# Swallowtail time of a rippled aluminium film, inferred from etch data

## Problem

An Al film on a flat, inert substrate has the initial surface

$$y=h(x)=h_0+a\cos kx,\qquad k=\frac{2\pi}{\lambda}.$$

The height $y$ is measured from the substrate, and nothing varies along the third direction. The metal lies below the surface, so the crests point into the etchant. The wet etch is modelled as isotropic with a constant rate $F>0$: at time $t$ all metal within the distance $d=Ft$ of the initial surface has been removed. The model is used while the troughs lie above the substrate. The amplitude $a>0$, the mean thickness $h_0$ and the rate $F$ are unknown.

Four identical samples are etched for different times. On each, one reading gives the thickness $b$ left under a trough, and another gives the ripple height $H$, the highest point of the surface minus the lowest. The readings are made up for this exercise, and the parameters inferred from them belong to this model film.

| Sample $i$ | $t_i$ (s) | $b_i$ (nm) | $H_i$ (nm) |
|---|---|---|---|
| 1 | 100 | 790 | 60.9 |
| 2 | 200 | 605 | 41.1 |
| 3 | 300 | 430 | 30.7 |
| 4 | 400 | 247 | 23.6 |

The period is read once, as $\lambda$ = 400 nm. All nine readings have independent errors of zero mean, with standard deviations $\sigma_b$ = 3 nm, $\sigma_H$ = 0.5 nm and $\sigma_\lambda$ = 2 nm. The times are taken as free of error, and errors are propagated to first order.

1. The front is represented by a string of markers that move along its normal. Find the time $t_c$ at which the string first becomes singular.
2. Show that the string crosses itself for $t>t_c$, and find the part that has to be removed.
3. Express $b$ and $H$ through the parameters, and show that a reading of $H$ determines $a$ once $F$ and $\lambda$ are known.
4. Infer $F$, $a$, $h_0$ and $t_c$.
5. Derive their standard errors.
6. Find how the error in $a$ grows for a late sample, what bias follows from omitting the delooping, and how a finite marker spacing shifts the crossing time.

## Solution

### 1. The first singularity

Let $\mathbf r_0(\ell)$ be a smooth initial front with arc length $\ell$, unit tangent $\mathbf e$ and unit normal $\mathbf n$ pointing into the metal. The sign of the curvature $\kappa$ is fixed by the Frenet equations

$$\frac{d\mathbf e}{d\ell}=\kappa\,\mathbf n,\qquad \frac{d\mathbf n}{d\ell}=-\kappa\,\mathbf e .$$

Thus $\kappa>0$ where the centre of curvature lies in the metal, ahead of the front. Move each marker along its initial normal:

$$\mathbf r(\ell,t)=\mathbf r_0+Ft\,\mathbf n,\qquad \frac{\partial\mathbf r}{\partial\ell}=(1-Ft\kappa)\,\mathbf e. \tag{1}$$

While $1-Ft\kappa>0$, the displaced curve has the same tangent and normal at each marker as the initial curve. Equation (1) therefore describes motion at the rate $F$ along the current normal. An arc element is scaled by $1-Ft\kappa$ while its turning angle is unchanged, so the curvature becomes $\kappa/(1-Ft\kappa)$. It first diverges at the marker of largest positive curvature, at

$$t_c=\frac{1}{F\kappa_{\max}}. \tag{2}$$

For later times the string is defined by letting the markers continue on the straight paths (1).

For the ripple, label a marker by the phase $\varphi$, equal to $k$ times its initial abscissa. With $m=ak$ and $g=1+m^2\sin^2\varphi$,

$$\mathbf n=\frac{(-m\sin\varphi,\,-1)}{\sqrt g},\qquad \kappa=\frac{ak^2\cos\varphi}{g^{3/2}} .$$

Since $\cos\varphi\le1$ and $g\ge1$, the maximum is $\kappa_{\max}=ak^2$, at the crest. Hence

$$t_c=\frac{1}{Fak^2}=\frac{\lambda^2}{4\pi^2aF}. \tag{3}$$

In terms of $\tau=t/t_c=mkd$, the marker coordinates are

$$kX=\varphi-\frac{\tau\sin\varphi}{\sqrt g},\qquad kY=kh_0+m\cos\varphi-\frac{kd}{\sqrt g}, \tag{4}$$

and their derivatives are

$$k\frac{\partial X}{\partial\varphi}=J,\qquad k\frac{\partial Y}{\partial\varphi}=-mJ\sin\varphi,\qquad J=1-\frac{\tau\cos\varphi}{g^{3/2}}. \tag{5}$$

At $\tau=1$ the leading terms about the crest are

$$kX\simeq\frac{1+3m^2}{6}\,\varphi^3,\qquad k\,[Y-Y(0)]\simeq-\frac{m(1+3m^2)}{8}\,\varphi^4 .$$

At $t_c$ the surface therefore falls away from the crest as $|X|^{4/3}$. Its curvature is infinite there, and its tangent is still continuous.

### 2. The swallowtail and its removal

By symmetry it suffices to consider $0\le\varphi\le\pi$. The function $\cos\varphi/g^{3/2}$ decreases from 1 to 0 between $\varphi=0$ and $\pi/2$, and is negative beyond. For $\tau>1$, $J$ thus has a single zero $\varphi_c$, with $J<0$ before it and $J>0$ after it. Both derivatives in (5) change sign at $\varphi_c$, so the string reverses its direction in a cusp. A second cusp lies at $-\varphi_c$.

To locate the crossing, write the first of equations (4) as

$$kX=\frac{\sin\varphi}{\sqrt g}\,[G(\varphi)-\tau],\qquad G(\varphi)=\varphi\sqrt{\frac{1}{\sin^2\varphi}+m^2}. \tag{6}$$

Both $\varphi/\sin\varphi$ and $m\varphi$ increase on $(0,\pi)$, so $G$ rises monotonically from 1 to infinity. For each $\tau>1$ there is one phase $u$ in this interval with

$$G(u)=\tau. \tag{7}$$

The markers $+u$ and $-u$ both have $X=0$ and have equal heights: the string crosses itself. Since $X$ is negative at $\varphi_c$, we have $\varphi_c<u$. The closed loop $|\varphi|<u$ contains both cusps and is the swallowtail. For $\tau\le1$ we set $u=0$.

The etch model decides which part of the string is surface. The removed metal is covered by discs of radius $d$ centred on the initial surface, and the new surface is their lower envelope,

$$y(x,t)=\min_{|\xi-x|\le d}\left[h(\xi)-\sqrt{d^2-(\xi-x)^2}\right]. \tag{8}$$

The square root has infinite slope at the ends of the interval, so the minimum lies inside it and is stationary. The stationarity condition is $x=\xi+d\,h'/\sqrt{1+h'^2}$, with $h'$ the slope at $\xi$. This is $x=X(k\xi)$, so each point of the surface is a marker position.

Take $0<x<\lambda/2$. Reflecting $\xi$ about crests and troughs into $[0,\lambda/2]$ keeps $h(\xi)$ and does not increase $|\xi-x|$, so a minimiser lies in this half period. There $X\le0$ for $\varphi\le u$, and $X$ rises monotonically from 0 to $\lambda/2$ for $u\le\varphi\le\pi$. The surface is therefore the branch $u\le\varphi\le\pi$, and delooping consists in deleting the markers with $|\varphi|<u$.

The delooped front has a corner at $x=0$. By (5) its flanks are inclined to the horizontal by an angle $\theta$ with $\tan\theta=m\sin u$. Then $\cos\theta=1/\sqrt{g(u)}$, and the condition $X(u)=0$ supplies a second relation:

$$\tan\theta=m\sin u,\qquad u=kd\sin\theta. \tag{9}$$

### 3. The observables and their inversion

On the retained branch $Y$ decreases with $\varphi$. The highest point is therefore at $x=0$ and the lowest at the trough, whose marker moves straight down:

$$b=b_0-Ft,\qquad b_0=h_0-a. \tag{10}$$

Subtracting this from (8) at $x=0$ gives

$$H=\min_{|\xi|\le d}\left[a(1+\cos k\xi)+d-\sqrt{d^2-\xi^2}\right]=a(1+\cos u)+d(1-\cos\theta), \tag{11}$$

where the minimum lies at $\xi=u/k=d\sin\theta$. Up to $t_c$ we have $u=\theta=0$ and $H=2a$.

The bracket in (11) is stationary in $\xi$, so its derivatives with respect to the parameters may be taken at fixed $\xi$. They define three coefficients $c$, $q$ and $p$:

$$\frac{\partial H}{\partial a}=1+\cos u\equiv c,\qquad \frac{\partial H}{\partial d}=1-\frac1{\cos\theta}\equiv-q,\qquad \frac{\partial H}{\partial\lambda}=\frac{u\tan\theta}{2\pi}\equiv p. \tag{12}$$

After $t_c$ we have $q>0$, so the ripple height decreases with time. Because $u<\pi$, $c$ is positive and $H$ increases strictly with $a$ at fixed $d$ and $\lambda$. A reading of $H$ thus corresponds to at most one amplitude.

The amplitude for which the singularity forms just at the depth $d$ is $1/(k^2d)$, and it gives $H=2/(k^2d)$. By monotonicity, a sample has passed its swallowtail time if and only if

$$\eta\equiv\tfrac12k^2d\,H>1. \tag{13}$$

This criterion can be evaluated before $a$ is known. For such a sample put $D=kd$ and eliminate $a$ and $\theta$ from (11) by means of (9). With $(1+\cos u)/\sin u=\cot(u/2)$, one equation for $u$ remains:

$$kH=D-\sqrt{D^2-u^2}+\frac{u\cot(u/2)}{\sqrt{D^2-u^2}},\qquad 0<u<\min(\pi,D). \tag{14}$$

Its root gives

$$\theta=\arcsin\frac uD,\qquad a=\frac{\tan\theta}{k\sin u}. \tag{15}$$

### 4. The parameters

We take the rate from the trough thicknesses and then the amplitude from the ripple heights. With bars denoting means over the four samples, the least-squares line (10) has

$$F=-\frac{1}{S_t}\sum_i(t_i-\bar t)\,b_i,\qquad S_t=\sum_i(t_i-\bar t)^2,\qquad b_0=\bar b+F\bar t. \tag{16}$$

The data give $F$ = 1.804 nm/s and $b_0$ = 969.0 nm. The sum of squared residuals divided by $\sigma_b^2$ is 1.9, for two degrees of freedom.

With $d_i=Ft_i$, equations (13) to (15) give the following values, with angles in radians.

| $i$ | $d_i$ (nm) | $\eta_i$ | $u_i$ | $\theta_i$ | $a_i$ (nm) | $c_i$ | $\sigma_H/c_i$ (nm) |
|---|---|---|---|---|---|---|---|
| 1 | 180 | 1.36 | 1.22 | 0.443 | 32.2 | 1.35 | 0.37 |
| 2 | 361 | 1.83 | 2.15 | 0.389 | 31.2 | 0.452 | 1.1 |
| 3 | 541 | 2.05 | 2.52 | 0.301 | 34.1 | 0.186 | 2.7 |
| 4 | 722 | 2.10 | 2.62 | 0.233 | 30.5 | 0.132 | 3.8 |

Every $\eta_i$ exceeds 1, so all four samples have corners and (14) applies to each. By (12), the error of the reading $H_i$ contributes the standard deviation $\sigma_H/c_i$ to $a_i$. These contributions are independent, and we weight with their inverse variances:

$$a=\frac1S\sum_ic_i^2a_i,\qquad S=\sum_ic_i^2. \tag{17}$$

Here $S$ = 2.07, and the first sample carries 88 % of the weight. The result is $a$ = 32.16 nm, so that $m$ = 0.505 and $h_0=b_0+a$ = 1001.2 nm.

The initial radius of curvature of a crest is $1/(ak^2)$ = 126 nm. By (3) the front covers this distance in $t_c$ = 69.9 s, which is earlier than the first reading.

As a check, we solve (7) with the inferred parameters and evaluate (11).

| $i$ | $\tau_i$ | Model $H$ (nm) | Reading minus model (nm) |
|---|---|---|---|
| 1 | 1.43 | 60.79 | 0.11 |
| 2 | 2.86 | 41.52 | -0.42 |
| 3 | 4.29 | 30.32 | 0.38 |
| 4 | 5.73 | 23.81 | -0.21 |

A single amplitude reproduces all four ripple heights to within $\sigma_H$.

The ripple height stays at $2a$ = 64.3 nm until $t_c$ = 69.9 s and then falls, once the crests have become corners. The curve shows (11) against the etch time for the inferred $F$ = 1.804 nm/s and $a$ = 32.16 nm, with $\lambda$ = 400 nm. All four readings lie on the falling part, so $t_c$ is inferred from the later decay of the ripple.

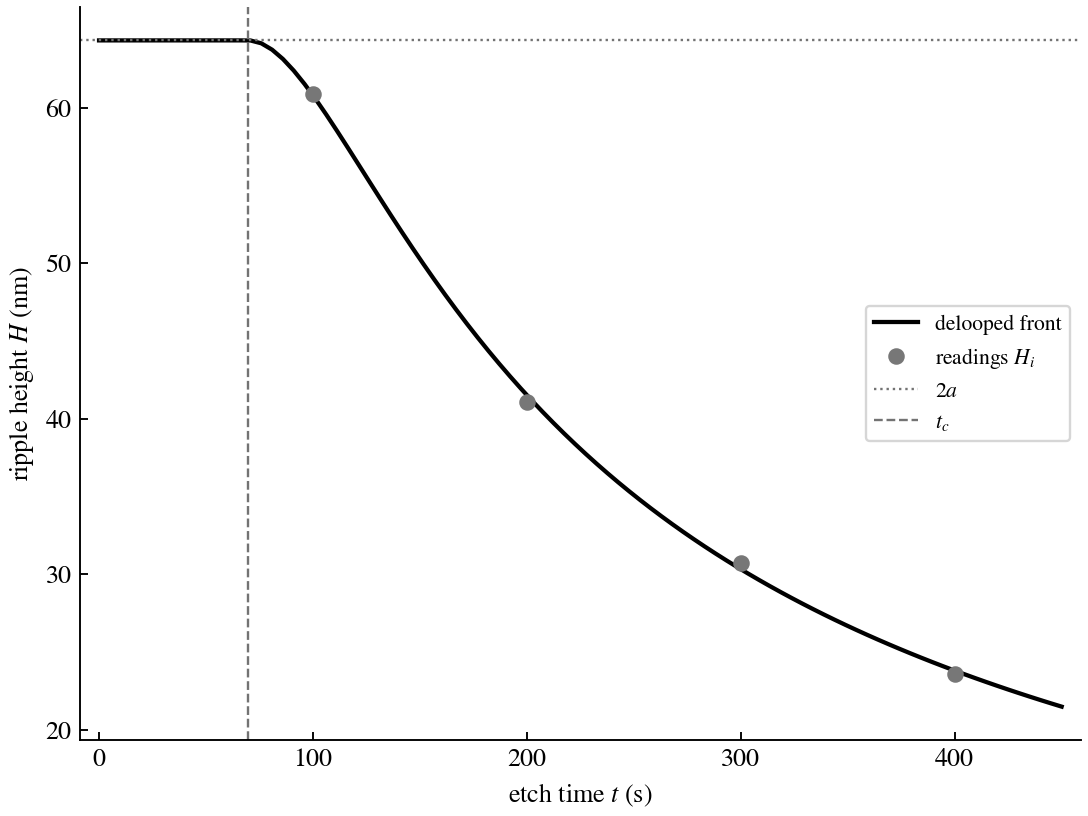

### 5. Propagation of the errors

**Rate.** Equation (16) is linear in the $b_i$, so $\sigma_F=\sigma_b/\sqrt{S_t}$. The mean $\bar b$ has the variance $\sigma_b^2/4$ and is uncorrelated with $F$, because $\sum_i(t_i-\bar t)=0$. Both are independent of the $H_i$ and of $\lambda$.

**Amplitude.** By (12), the errors of one sample are related by

$$\delta H_i=c_i\,\delta a_i-q_it_i\,\delta F+p_i\,\delta\lambda .$$

Solve for $\delta a_i$ and insert it in (17). The normalised weights sum to one, so their changes enter multiplied by the differences $a_i-a$. These differences vanish for error-free data, and the products are of second order. To first order,

$$\frac{\delta a}{a}=\frac{1}{Sa}\sum_ic_i\,\delta H_i+A\,\frac{\delta F}{F}-B\,\frac{\delta\lambda}{\lambda}, \tag{18}$$

$$A=\frac{1}{Sa}\sum_ic_iq_id_i,\qquad B=\frac{\lambda}{Sa}\sum_ic_ip_i .$$

The data give $A$ = 0.699 and $B$ = 1.34. The errors $\delta F$ and $\delta\lambda$ are common to all samples, so their effects are summed over the samples before they are squared. Define

$$\varepsilon_H=\frac{\sigma_H}{a\sqrt S},\qquad \varepsilon_F=\frac{\sigma_F}{F},\qquad \varepsilon_\lambda=\frac{\sigma_\lambda}{\lambda}.$$

The three terms of (18) are independent, and therefore

$$\left(\frac{\sigma_a}{a}\right)^2=\varepsilon_H^2+A^2\varepsilon_F^2+B^2\varepsilon_\lambda^2 .$$

**Mean thickness.** From $h_0=\bar b+F\bar t+a$ and (18),

$$\sigma_{h_0}^2=\frac{\sigma_b^2}{4}+a^2\varepsilon_H^2+(F\bar t+Aa)^2\varepsilon_F^2+B^2a^2\varepsilon_\lambda^2 .$$

**Swallowtail time.** Equation (3) gives $\delta t_c/t_c=2\,\delta\lambda/\lambda-\delta F/F-\delta a/a$. Inserting (18) expresses this through independent errors:

$$\frac{\delta t_c}{t_c}=-\frac{1}{Sa}\sum_ic_i\,\delta H_i-(1+A)\frac{\delta F}{F}+(2+B)\frac{\delta\lambda}{\lambda}, \tag{19}$$

$$\left(\frac{\sigma_{t_c}}{t_c}\right)^2=\varepsilon_H^2+(1+A)^2\varepsilon_F^2+(2+B)^2\varepsilon_\lambda^2. \tag{20}$$

| Source | $\varepsilon$ (%) | Factor | Contribution (%) |
|---|---|---|---|
| Ripple heights | 1.08 | 1 | 1.08 |
| Rate | 0.74 | 1.70 | 1.26 |
| Period | 0.50 | 3.34 | 1.67 |

The contributions add in quadrature to 2.36 %, and the period supplies the largest. Treating $a$, $F$ and $\lambda$ in (3) as independent would give the smaller value 1.85 %. The difference arises because a rate that is too high also raises the inferred amplitude, and a period that is too long also lowers it. In both cases the direct and the indirect effect on $t_c$ have the same sign.

The coefficients can be checked by scaling. Equations (9), (11) and (12) give $H=ca-qd+p\lambda$, whence $\sum_ic_iH_i/(Sa)=1-A+B$. If all length readings have the same relative error, (19) multiplies it by

$$-(1-A+B)-(1+A)+(2+B)=0 .$$

A common error of the length scale thus leaves $t_c$ unchanged, as (3) requires.

The inferred parameters and their standard errors are:

| Parameter | Value | Standard error |
|---|---|---|
| $F$ (nm/s) | 1.804 | 0.013 |
| $a$ (nm) | 32.16 | 0.44 |
| $h_0$ (nm) | 1001.2 | 3.8 |
| $t_c$ (s) | 69.9 | 1.6 |

### 6. Late samples, omitted delooping and marker spacing

**Late samples.** Let $\tau$ grow in a film thick enough for the troughs to stay above the substrate. Then $u\to\pi$, and (7) gives

$$c\,\tau^2=\frac{u^2}{1-\cos u}+m^2u^2(1+\cos u)\longrightarrow\frac{\pi^2}{2}.$$

The first-order error $\sigma_H/c$ of the amplitude therefore grows asymptotically as $2\sigma_H\tau^2/\pi^2$. In the present data the same reading error costs 10 times as much in sample 4 as in sample 1.

**Omitted delooping.** The markers $\varphi=0$ and $\varphi=\pi$ both move straight down by $d$, so their heights differ by $2a$ at all times. After $t_c$ the first of them belongs to the deleted loop, and $H<2a$. Identifying their height difference with the reading would give the amplitude $H/2$ and overestimate $t_c$. Sample 1 would yield 73.8 s and sample 4 would yield 190 s, in place of 69.9 s.

**Marker spacing.** Take $N$ markers per period, initially equally spaced in $x$ with one on the crest, and move them by (1). By (6), the marker $\varphi$ reaches the axis $x=0$ at the time $t_cG(\varphi)$. Since $G$ increases, the first pair to change sides is $\varphi=\pm2\pi/N$. It does so at

$$t_N=t_c\,G\!\left(\frac{2\pi}{N}\right)=t_c\left[1+\frac{1+3m^2}{6}\left(\frac{2\pi}{N}\right)^2+O(N^{-4})\right]. \tag{21}$$

The discrete string thus crosses late, by an amount of second order in the spacing. For $N$ = 32 the unexpanded form gives $t_N$ = 70.6 s, a delay of 1.1 %. The delay is smaller than the standard error of $t_c$ when $G(2\pi/N)<1+\sigma_{t_c}/t_c$, which for these data requires at least 23 markers per period.